# Flux balance as a check on computed grating fluorescence

A grating fluorescence calculation yields a field map $\mathbf E(x,z)$ and a set of diffraction efficiencies. Energy conservation ties the two together. For a structure of pitch $p$ on an absorbing substrate, lit at grazing angle $\theta$,

$$
\frac{k_0}{p\sin\theta}\iint_{\text{cell}}\varepsilon''(x,z)\,\left|\frac{\mathbf E(x,z)}{E_0}\right|^2dx\,dz \;=\;1-\sum_m\eta_m .
$$

The left side is the absorbed fraction of the incident photons, and the $\eta_m$ are the efficiencies of the reflected orders. The cell runs from above the grating down through the whole substrate. Splitting $\varepsilon''$ by element splits the same integral into the excitations of the elements.

## Conventions and premises

- Fields vary as $e^{-i\omega t}$, in SI units, so an absorbing medium has $\varepsilon''=\operatorname{Im}\varepsilon>0$. The vacuum wavenumber is $k_0=\omega/c$.
- The lines run along $y$, the period is along $x$, and $z$ points **down** into the sample. The grating occupies $0<z<h$, with vacuum above and a homogeneous substrate below.
- The relative permittivity $\varepsilon(x,z)$ is scalar, linear and periodic in $x$. The media are non-magnetic.
- One plane wave of amplitude $E_0$ comes from the vacuum. The angle $\theta$ is measured from the mean surface, so the incident wavevector has $k_z=k_0\sin\theta$. Its azimuth and polarisation are free.
- The field is the coherent field at frequency $\omega$. Fluorescence photons leave at other frequencies and are not part of the $\eta_m$.

## Step 1: power absorbed at a point

Maxwell's equations read

$$
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad \nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\,\mathbf E .
$$

The identity $\nabla\cdot(\mathbf E\times\mathbf H^*)=\mathbf H^*\cdot\nabla\times\mathbf E-\mathbf E\cdot\nabla\times\mathbf H^*$ then gives

$$
\nabla\cdot(\mathbf E\times\mathbf H^*)=i\omega\mu_0|\mathbf H|^2-i\omega\varepsilon_0\varepsilon^*|\mathbf E|^2 .
$$

The magnetic term is imaginary, and $\operatorname{Re}(-i\varepsilon^*)=-\varepsilon''$. With the time-averaged Poynting vector $\mathbf S=\tfrac12\operatorname{Re}(\mathbf E\times\mathbf H^*)$,

$$
\nabla\cdot\mathbf S=-\tfrac12\,\omega\varepsilon_0\,\varepsilon''\,|\mathbf E|^2 .
$$

Here $|\mathbf E|^2$ is the sum over all three field components.

## Step 2: integrate over one cell

Take a cell of width $p$ and unit length along $y$, between a plane $z_t<0$ in vacuum and a plane $z_b>h$ in the substrate. At material interfaces the tangential parts of $\mathbf E$ and $\mathbf H$ are continuous. The normal component of $\mathbf S$ is therefore continuous as well, and the interfaces add no source.

By Bloch's theorem, moving by $p$ along $x$ multiplies both $\mathbf E$ and $\mathbf H$ by the same phase factor. That factor cancels in $\mathbf E\times\mathbf H^*$, so the fluxes through the two side walls cancel. The same holds for the end faces, because the fields depend on $y$ through one common phase factor. The top and bottom faces remain:

$$
\Phi(z_t)-\Phi(z_b)=\tfrac12\,\omega\varepsilon_0\iint\varepsilon''|\mathbf E|^2dx\,dz,\qquad \Phi(z)=\int_0^pS_z\,dx .
$$

## Step 3: flux through the top face

Above the grating the field is the incident wave plus upward orders with amplitudes $\mathbf E_m$ and

$$
k_{x,m}=k_{x,0}+\frac{2\pi m}{p},\qquad k_{z,m}=-k_0q_m,\qquad k_0^2q_m^2=k_0^2-k_{x,m}^2-k_y^2 .
$$

The root $q_m$ is positive for a propagating order and $+i|q_m|$ for an evanescent one, which then decays away from the surface.

**Different orders.** Their products carry $e^{i(k_{x,m}-k_{x,n})x}$, which integrates to zero over a period for $m\neq n$.

**One wave alone.** With $\mathbf H=\mathbf k\times\mathbf E/(\omega\mu_0)$,

$$
\omega\mu_0\,(\mathbf E\times\mathbf H^*)_z=k_z^*|\mathbf E|^2-E_z^*\,(\mathbf E\cdot\mathbf k^*) .
$$

Transversality, $\mathbf E\cdot\mathbf k=0$, turns the last bracket into $E_z(k_z^*-k_z)$, since $k_x$ and $k_y$ are real. For real $k_z$ this bracket vanishes and the flux density is $k_z|\mathbf E|^2/(2\omega\mu_0)$. For imaginary $k_z$ both terms are imaginary, so an evanescent order carries no flux along $z$.

**Incident and specular wave.** They share $k_x$ and $k_y$, so the $x$ integral does not remove their product. Call them $a$ and $b$, with $k_{b,z}=-k_{a,z}$. Transversality gives $\mathbf E_a\cdot\mathbf k_b=2k_{b,z}E_{a,z}$, and the same with $a$ and $b$ exchanged. The two cross terms add to a real part

$$
(k_{a,z}+k_{b,z})\operatorname{Re}(\mathbf E_a\cdot\mathbf E_b^*)-2(k_{a,z}+k_{b,z})\operatorname{Re}(E_{a,z}E_{b,z}^*)=0 .
$$

Using $k_0/(\omega\mu_0)=\varepsilon_0c$, the top flux is

$$
\Phi(z_t)=\tfrac12\varepsilon_0c\,p\Big[\sin\theta\,|E_0|^2-\sum_m\operatorname{Re}(q_m)\,|\mathbf E_m|^2\Big].
$$

The first term is the incident power per cell, $\Phi_{\rm in}=\tfrac12\varepsilon_0c\,p\sin\theta\,|E_0|^2$. The efficiency of order $m$ is its share of that power:

$$
\eta_m=\frac{\operatorname{Re}(q_m)}{\sin\theta}\,\frac{|\mathbf E_m|^2}{|E_0|^2},\qquad \Phi(z_t)=\Phi_{\rm in}\Big(1-\sum_m\eta_m\Big).
$$

## Step 4: flux through the bottom face

In an absorbing substrate each downward order has $k_z=\sqrt{k_0^2\varepsilon_s-k_{x,m}^2-k_y^2}$ with $\operatorname{Im}k_z>0$. Every order decays with depth, so $\Phi(z_b)\to0$ as $z_b\to\infty$.

If the field map stops at a finite depth, the downward flux there must be kept. With $D=\Phi(z_b)/\Phi_{\rm in}$, the right side of the balance becomes $1-\sum_m\eta_m-D$. For a transparent substrate, $D$ is the sum of the transmitted efficiencies, by the argument of Step 3.

## Step 5: the balance

Divide the result of Step 2 by $\Phi_{\rm in}$. The prefactor is

$$
\frac{\tfrac12\omega\varepsilon_0}{\tfrac12\varepsilon_0c\,p\sin\theta}=\frac{k_0}{p\sin\theta},
$$

and with $\Phi(z_b)\to0$ the opening equation follows. Call its left side $A$. Both absorbed and diffracted photons have energy $\hbar\omega$, so the ratios of powers are also ratios of photon numbers.

## Step 6: the share of each element

Assume that the atoms respond independently to the macroscopic field. Element $a$, with number density $N_a(x,z)$ and polarisability volume $\alpha_a$, then contributes additively:

$$
\varepsilon-1=\sum_aN_a\alpha_a .
$$

Assume also that $\operatorname{Im}\alpha_a$ describes photoabsorption. One atom absorbs the power $\tfrac12\omega\varepsilon_0\operatorname{Im}\alpha_a|\mathbf E|^2$. Dividing by the intensity $\tfrac12\varepsilon_0c|\mathbf E|^2$ of a vacuum plane wave gives the cross-section $\sigma_a=k_0\operatorname{Im}\alpha_a$. Hence

$$
\varepsilon''=\frac1{k_0}\sum_aN_a\sigma_a,\qquad
A_a=\frac1{p\sin\theta}\iint N_a\sigma_a\left|\frac{\mathbf E}{E_0}\right|^2dx\,dz,\qquad \sum_aA_a=A .
$$

$A_a$ is the number of photoabsorption events in element $a$ per incident photon. The share $N_a\sigma_a/\sum_bN_b\sigma_b$ is a local weight. It may be taken out of the integral within a region of uniform composition, but not across regions of different composition.

If a fraction $s_a$ of these events leaves a vacancy in the shell of interest, and a fraction $\omega_a$ of those vacancies emits the line, then $s_a\omega_aA_a$ line photons are generated per incident photon. Escape to the detector is a separate factor.

## Step 7: a grating model that can be solved

Let the plane of incidence be perpendicular to the lines and let $\mathbf E$ point along $y$. Maxwell's equations then reduce to $\nabla^2E_y+k_0^2\varepsilon E_y=0$. Set $E_0=1$, $\zeta=k_0z$, $H=k_0h$ and $\lambda=2\pi/k_0$, and expand

$$
E_y=\sum_mu_m(\zeta)\,e^{ik_0\kappa_mx},\qquad \kappa_m=\cos\theta+\frac{m\lambda}{p}.
$$

For lines of width $w$ centred at $x=0$, with permittivity $\varepsilon_l$ and vacuum between them, the Fourier coefficients of $\varepsilon$ form the matrix

$$
T=1+(\varepsilon_l-1)\,g,\qquad g_{mn}=\frac{\sin[\pi(m-n)w/p]}{\pi(m-n)},\qquad g_{mm}=\frac wp .
$$

Keeping a finite set of orders gives

$$
u''=-(T-\kappa^2)\,u,\qquad
\frac{d}{d\zeta}\begin{pmatrix}u\\u'\end{pmatrix}=M\begin{pmatrix}u\\u'\end{pmatrix},\qquad
M=\begin{pmatrix}0&1\\-(T-\kappa^2)&0\end{pmatrix},
$$

where $\kappa$ is the diagonal matrix of the $\kappa_m$.

**Boundary conditions.** $E_y$ and its $z$ derivative are continuous. Let $e$ be the unit vector of order 0, $r$ the reflected amplitudes, $Q$ the diagonal matrix of the $q_m$, and $S$ that of $s_m=\sqrt{\varepsilon_s-\kappa_m^2}$ with $\operatorname{Im}s_m>0$. Then

$$
v_0=\begin{pmatrix}u(0)\\u'(0)\end{pmatrix}=\begin{pmatrix}e+r\\iQ(e-r)\end{pmatrix},\qquad u'(H)=iS\,u(H).
$$

Inserting $(u,u')(H)=e^{MH}v_0$ into the second condition gives a linear system for $r$:

$$
C\begin{pmatrix}1\\-iQ\end{pmatrix}r=-C\begin{pmatrix}1\\iQ\end{pmatrix}e,\qquad C=\begin{pmatrix}-iS&1\end{pmatrix}e^{MH}.
$$

**Absorption in the lines.** For a field made of the kept orders, the average of $\varepsilon''|E_y|^2$ over one period is $\varepsilon_l''\,u^\dagger g\,u$. Therefore

$$
A_{\rm line}=\frac{1}{\sin\theta}\int_0^H\varepsilon_l''\,u^\dagger g\,u\,d\zeta=\frac{1}{\sin\theta}\,v_0^\dagger\Big[\int_0^He^{M^\dagger\zeta}We^{M\zeta}d\zeta\Big]v_0,\qquad W=\begin{pmatrix}\varepsilon_l''g&0\\0&0\end{pmatrix}.
$$

The bracket follows from one matrix exponential,

$$
\exp\left[H\begin{pmatrix}-M^\dagger&W\\0&M\end{pmatrix}\right]=\begin{pmatrix}e^{-M^\dagger H}&\Gamma\\0&e^{MH}\end{pmatrix}.
$$

As a function of $H$, the corner block obeys $\Gamma'=-M^\dagger\Gamma+We^{MH}$ with $\Gamma(0)=0$. Multiplying by $e^{M^\dagger H}$ and integrating shows that the bracket equals $e^{M^\dagger H}\Gamma$.

**Absorption in the substrate.** With $t=u(H)$, each order decays as $|t_m|^2e^{-2\operatorname{Im}(s_m)(\zeta-H)}$, so

$$
A_{\rm sub}=\frac{\varepsilon_s''}{\sin\theta}\sum_m\frac{|t_m|^2}{2\operatorname{Im}s_m}=\frac1{\sin\theta}\sum_m\operatorname{Re}(s_m)\,|t_m|^2 .
$$

The second form uses $2\operatorname{Re}(s_m)\operatorname{Im}(s_m)=\varepsilon_s''$. It is the flux that enters the substrate.

**What a closed balance proves.** In the truncated model,

$$
\frac{d}{d\zeta}\operatorname{Im}(u^\dagger u')=-\operatorname{Im}\big[u^\dagger(T-\kappa^2)u\big]=-\varepsilon_l''\,u^\dagger g\,u ,
$$

because $g$ and $\kappa^2$ are real and symmetric. The balance therefore holds for every finite set of kept orders. Three consequences follow.

- A closed balance does not show that enough orders were kept. That needs a comparison of results for different sets.
- It does not show that the permittivity map is right, because the derivation holds for any map that meets the premises.
- It does detect a wrong field normalisation. If the stored field is too large by a factor $\gamma$, the left side becomes $\gamma^2A$ and the balance misses by $(\gamma^2-1)A$.

## Numerical illustration: Si₃N₄ lines on Si

The photon energy is 680 eV, so $\lambda$ = 1.82 nm. The grating has $p$ = 100 nm, $w$ = 40 nm and $h$ = 15 nm, and the beam arrives at $\theta$ = 2.5°, perpendicular to the lines and with $\mathbf E$ along them. The orders $m=-2,\dots,2$ are kept.

The material parameters are assumed, so the results belong to this five-order model:

| Assumed parameter | Value |
|---|---|
| Si₃N₄ formula units per volume | 13 nm⁻³ |
| Si atoms per volume in the substrate | 50 nm⁻³ |
| $\sigma_{\rm N}$ | 1.6 × 10⁻⁵ nm² |
| $\sigma_{\rm Si}$ | 4.7 × 10⁻⁵ nm² |
| $1-\operatorname{Re}\varepsilon_l$ | 0.0026 |
| $1-\operatorname{Re}\varepsilon_s$ | 0.0018 |

Step 6 gives $\varepsilon_l''$ = 7.73 × 10⁻⁴ for the nitride and $\varepsilon_s''$ = 6.82 × 10⁻⁴ for the substrate. Orders $+1$ and $+2$ have $\kappa_m>1$. They are evanescent in vacuum and have zero efficiency, although their near fields do contribute to the absorption integral.

Within the nitride the composition is uniform, so the nitrogen share can be taken out of the integral:

$$
A_{\rm N}=\frac{4\sigma_{\rm N}}{4\sigma_{\rm N}+3\sigma_{\rm Si}}\,A_{\rm line}.
$$

This share is 0.312. The solved model distributes the incident photons as follows:

| Channel | Fraction of incident photons |
|---|---|
| Reflected order $-2$ | 6.40 × 10⁻⁵ |
| Reflected order $-1$ | 9.81 × 10⁻⁴ |
| Reflected order 0 | 0.0269 |
| Absorbed by N in the lines | 0.161 |
| Absorbed by Si in the lines | 0.355 |
| Absorbed by Si in the substrate | 0.456 |

The field integral gives $A=A_{\rm line}+A_{\rm sub}$ = 0.97210. The efficiencies give $1-\sum_m\eta_m$ = 0.97210. The balance closes.

An integral over the lines alone would give 0.516 and miss the balance by the substrate term, 0.456. The nitrogen excitation to pass on to the fluorescence calculation is $A_{\rm N}$ = 0.161 events per incident photon.

The fraction of incident photons absorbed above $z_b$ is plotted against the depth $z_b-h$ at which the field map stops, for the same grating at $\theta$ = 2.5°. It starts from the value for the lines alone, 0.516, and rises towards $1-\sum_m\eta_m$ as more of the substrate is included. The remaining gap is the downward flux $D$ of Step 4, which a map of finite depth must keep in the balance.

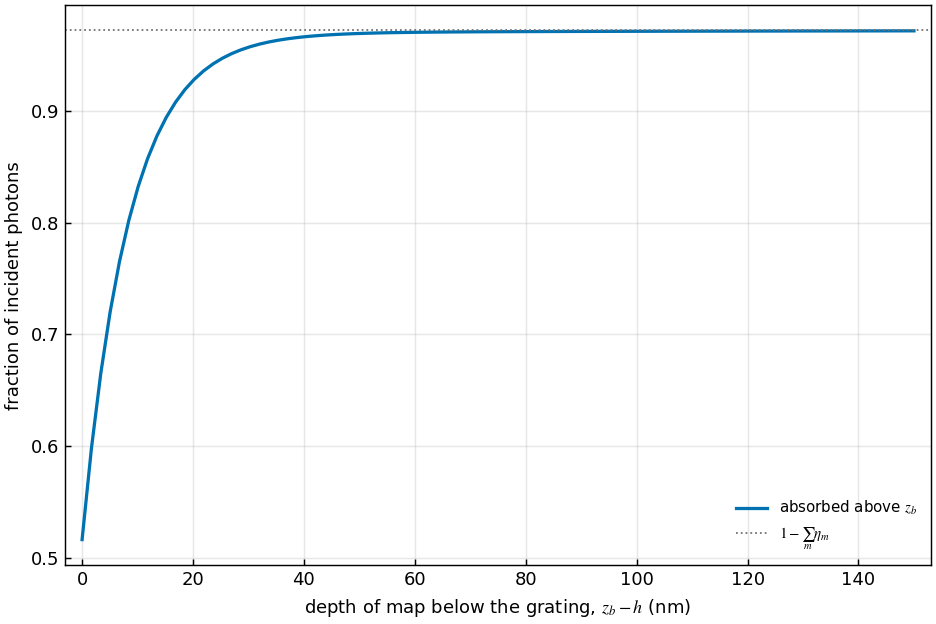

